Dear colleague,

The free layer of a stochastic junction flips between two states, and the drive current sets the share of time spent in each. A stray field along the easy axis shifts that share before any current flows. In the problem below, field and current combine into one reduced bias x, and the mean state is tanh(2Dx), where D is the barrier at zero bias in units of kT.

PROBLEM

A model junction has a round free layer of diameter 30 nm and thickness 1.2 nm, held at T = 300 K. The layer behaves as one rigid moment with its easy axis perpendicular to the film. Its parameters are:

  saturation magnetisation, assumed: Ms = 10⁶ A/m
  net anisotropy field, shape included, assumed: Bk = 80 mT
  Gilbert damping, assumed: α = 0.01
  spin-transfer efficiency, assumed equal in both states: η = 0.5
  attempt rate, assumed equal for both directions of switching: f0 = 2 × 10⁸ 1/s

The reference layer points along +z and stays fixed. A uniform stray field of 4 mT acts on the free layer along −z. A current source supplies the current I, which therefore does not depend on the state.

Conventions: Fields are flux densities in tesla. The unit vector m gives the direction of the free moment, and u is its z component. The state is s = +1 when the layers are parallel (P) and s = −1 when they are antiparallel (AP). The current I is positive when electrons pass from the reference layer into the free layer, and this direction favours P. The symbol e is the positive elementary charge, and γ is the positive gyromagnetic ratio.

(a) Derive the mean state ⟨s⟩ as a function of stray field and current.
(b) Find ⟨s⟩ and the fraction of time in P at zero current.
(c) Find the current that balances the two states, and the slope of the P fraction there.
(d) Find the currents that give P fractions of 0.9 and 0.100.
(e) At balance, find an averaging time that brings the standard error of the measured ⟨s⟩ down to 0.01.
(f) Test the premise of equal attempt rates against the stationary distribution of the same moment.

SOLUTION

1. Field and current as one bias

Let μ = Ms V be the moment of a layer of volume V. The anisotropy energy is −½ μ Bk u², so the field along z is

  B = Bk u + Bs,

where Bs is the signed stray field, here negative.

The current supplies angular momentum at the rate ħηI/(2e), and the part transverse to m acts on the layer. Since the layer's own angular momentum has magnitude μ/γ, the torque has the strength of a field

  b = ħ η I / (2 e μ).

The equation of motion, with no field-like torque, is

  dm/dt = −γ B m×z − γ b m×(m×z) + α m×dm/dt.   (1)

The last term contains dm/dt itself. Call the first two terms T. Taking the cross product of m with (1), and using m×(m×dm/dt) = −dm/dt for a vector of fixed length, gives

  m×dm/dt = m×T − α dm/dt.

Inserting this into (1) yields

  (1 + α²) dm/dt = T + α m×T.

The z component of m×z is zero, and that of −m×(m×z) is 1 − u². The polar motion is therefore

  du/dt = A (1 − u²) (Bk u + Bs + b/α),  with A = γα/(1 + α²).   (2)

In (2) the current enters as an extra field b/α along the easy axis. Divided by Bk, the total bias is

  x = (Bs + b/α)/Bk = Bs/Bk + I/Ic,  with Ic = 2 e α μ Bk/(ħ η).   (3)

Ic is the current that gives x = 1 when the stray field is zero.

2. The barriers

Thermal agitation adds isotropic rotational diffusion with a coefficient k, which the current is taken to leave unchanged. Drift and diffusion in u do not depend on the azimuth, so the probability density P(u) obeys a conservation law with the flux

  J = A (1 − u²)(Bk u + Bs + b/α) P − k (1 − u²) dP/du.

At zero current, J must vanish for the Boltzmann density exp[μ(½ Bk u² + Bs u)/kT], where kT is the thermal energy. This condition fixes k = A kT/μ.

With the current on, no probability leaves through the ends u = ±1, so J is again zero in the steady state. Hence

  d(ln P)/du = μ (Bk u + Bs + b/α)/kT.

Define

  D = μ Bk/(2kT).

Integration then gives

  P(u) ∝ exp(D u² + 2 D x u).   (4)

The function W(u) = −D(u² + 2xu) plays the part of an energy in units of kT. Its derivative −2D(u + x) vanishes at u = −x. For |x| < 1 this point lies between the two poles, and it is a maximum because the second derivative is −2D. The values needed are

  W(−x) = D x²
  W(+1) = −D(1 + 2x)
  W(−1) = −D(1 − 2x)

The differences are the barriers:

  leaving P:  D x² + D(1 + 2x) = D(1 + x)²
  leaving AP: D x² + D(1 − 2x) = D(1 − x)²

A positive x raises the barrier out of P and lowers the barrier out of AP.

3. The transfer law

With equal attempt rates, the switching rates are

  Γ(P→AP) = f0 exp[−D(1 + x)²]
  Γ(AP→P) = f0 exp[−D(1 − x)²]

In the steady state, as many flips leave P as enter it. With w(P) and w(AP) the fractions of time in the two states,

  w(P)/w(AP) = Γ(AP→P)/Γ(P→AP) = exp{D[(1 + x)² − (1 − x)²]} = exp(4Dx).

The attempt rate cancels, and so do the quadratic terms in x. Since w(P) + w(AP) = 1, the mean state is

  ⟨s⟩ = w(P) − w(AP) = [exp(4Dx) − 1]/[exp(4Dx) + 1] = tanh(2Dx),  |x| < 1.   (5)

For use with a current source, insert (3) and the definition of D:

  ⟨s⟩ = tanh(μBs/kT + I/IT),  with IT = Ic/(2D) = 2 e α kT/(ħ η).   (6)

This answers (a). Bk has dropped out of the argument. At fixed μ, α, η and T, a stiffer layer thus has the same transfer curve within |x| < 1, while its barrier D grows in proportion to Bk.

4. Numbers for the layer

The volume is π/4 times the diameter squared times the thickness:

  V = 848 nm³

The moment is

  μ = Ms V = 8.48 × 10⁻¹⁹ J/T

The thermal energy is

  kT = 4.14 × 10⁻²¹ J

The barrier at zero bias is

  D = (8.48 × 10⁻¹⁹ J/T × 0.0800 T)/(2 × 4.14 × 10⁻²¹ J) = 8.19

The joules and teslas cancel, so D is a pure number.

For the current scale, αkT/η has the unit J, and 2e/ħ has the unit C/(J s). Their product is in C/s, that is, in amperes:

  IT = 2 e α kT/(ħ η) = 252 nA
  Ic = 2 D IT = 4120 nA

5. Zero current

The reduced stray field is

  x = Bs/Bk = −(4 mT)/(80 mT) = −0.0500

The argument of the sigmoid is 2Dx = −0.819, so that

  ⟨s⟩ = −0.675
  w(P) = (1 + ⟨s⟩)/2 = 0.163

This answers (b): the stray field holds the layer in AP for a fraction 0.837 of the time.

6. The balance current and the slope

The two states balance at x = 0. From (3) the current is

  I(bal) = −Ic Bs/Bk = 206 nA

It is positive, because the current has to push towards P against a field that favours AP. Written out, I(bal) = −2eαμBs/(ħη), which contains no temperature. At fixed μ, α, η and Bs, the sigmoids for different temperatures therefore cross at this current, each with ⟨s⟩ = 0.

The P fraction is w(P) = ½[1 + tanh((I − I(bal))/IT)]. The slope of tanh at the origin is 1, so at balance

  dw(P)/dI = 1/(2 IT) = 0.00199 per nA

This answers (c). By (6), IT is proportional to T, so the slope falls as 1/T at fixed α and η.

The balance current and the slope there can both be read from the plot of w(P) against I, drawn from (6) for three temperatures with μ, α and η held fixed and a stray field of 4 mT along −z. The curves cross at I(bal), where the layer spends half its time in P, and the crossing is steepest for the coldest layer.

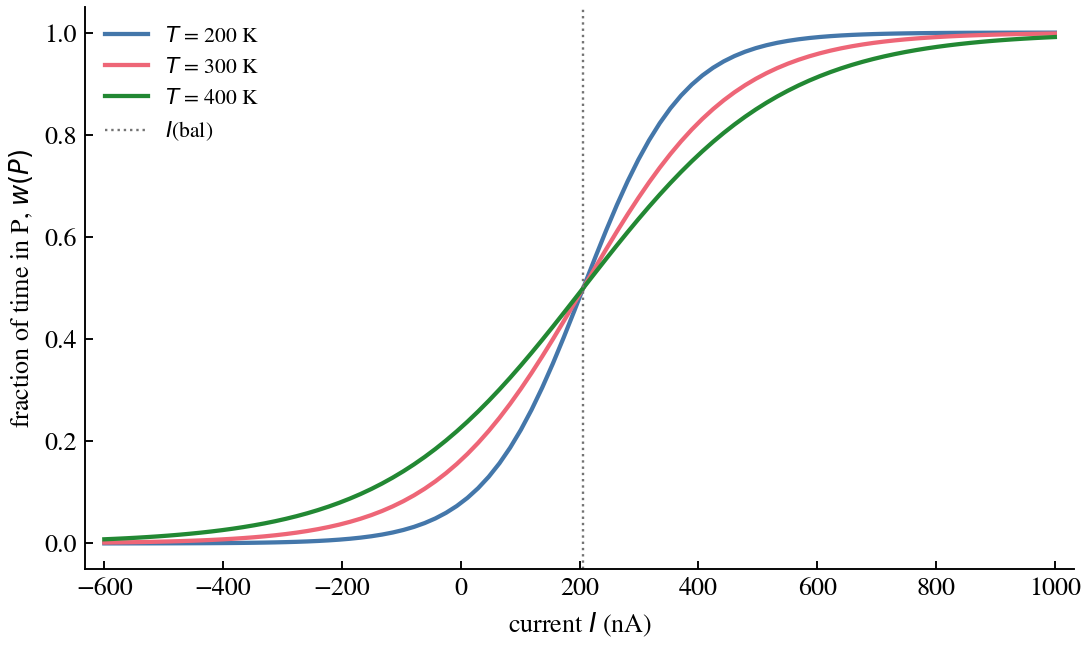

7. Currents for chosen fractions

Inverting the sigmoid gives

  I = I(bal) + IT artanh(2w − 1),

where w is the wanted P fraction. For w = 0.9 the second term is 277 nA, and for w = 0.100 it has the opposite sign. The two currents are

  w = 0.9:  I = 483 nA
  w = 0.100:  I = −70.3 nA

This answers (d). The reduced bias is x = 0.0671 at the first current and x = −0.0671 at the second, so both satisfy |x| < 1. For the given stray field, that condition admits currents between −3920 nA and +4330 nA.

8. Averaging time at balance

At x = 0 both rates equal Γ = f0 exp(−D). The mean dwell time in either state is

  τ = exp(D)/f0 = 0.0181 ms

Suppose the state is known at one instant. Its expected value then obeys d⟨s⟩/dt = −2Γ⟨s⟩, because each flip changes s by 2. The correlation between two readings a time t apart is therefore exp(−t/τc), with τc = 1/(2Γ) = τ/2.

Let the state be averaged over a time t. The variance of this average is the double integral of the correlation over both reading times, divided by t²:

  σ² = 2τc/t − (2τc²/t²)[1 − exp(−t/τc)]

The subtracted term is positive, so σ² is smaller than 2τc/t = τ/t. An averaging time t = τ/σ² is thus sufficient for a standard error σ:

  t = (0.0181 ms)/(0.01)² = 181 ms

This answers (e). Doubling Bk would multiply this time by exp(D) = 3610 at the same f0, while the transfer curve (6) would stay as it is.

9. The premise of equal attempt rates

The density (4) gives the two weights without any attempt rate. Count the layer as P when u lies above the barrier top, u > −x, and as AP when it lies below. Completing the square in (4) turns both weights into the same integral with different limits:

  w(P) ∝ K(1 + x),  w(AP) ∝ K(1 − x),  with K(a) = ∫ exp(D y²) dy from 0 to a.

The mean state from the density is then

  ⟨s⟩ = [K(1 + x) − K(1 − x)]/[K(1 + x) + K(1 − x)].   (7)

For the two-state balance to reproduce these weights, the attempt rates out of P and out of AP must have the ratio

  f(P)/f(AP) = exp(4Dx) K(1 − x)/K(1 + x).

At zero current this ratio is 0.887, whereas the premise sets it to 1. The two laws compare as follows:

  zero current:  ⟨s⟩ = −0.675 from (5), −0.641 from (7)
  I = 483 nA:  w(P) = 0.9 from (5), 0.885 from (7)

Both laws give ⟨s⟩ = 0 at x = 0, so the balance current is the same. The slopes at that point differ. Differentiating (7) at x = 0 gives

  d⟨s⟩/dx = exp(D)/K(1) = 15.2,

while (5) gives 2D = 16.4. For this layer, equal attempt rates overstate the slope of the density's sigmoid by 7.90 percent.

This answers (f). If you fit tanh(2Dx) to the slope at balance of a moment that follows (7), with x known, the fit returns D = 7.59 for a layer whose barrier is 8.19. The offset current read from the same point gives the stray field without this error:

  Bs = −ħ η I(bal)/(2 e α μ) = −4 mT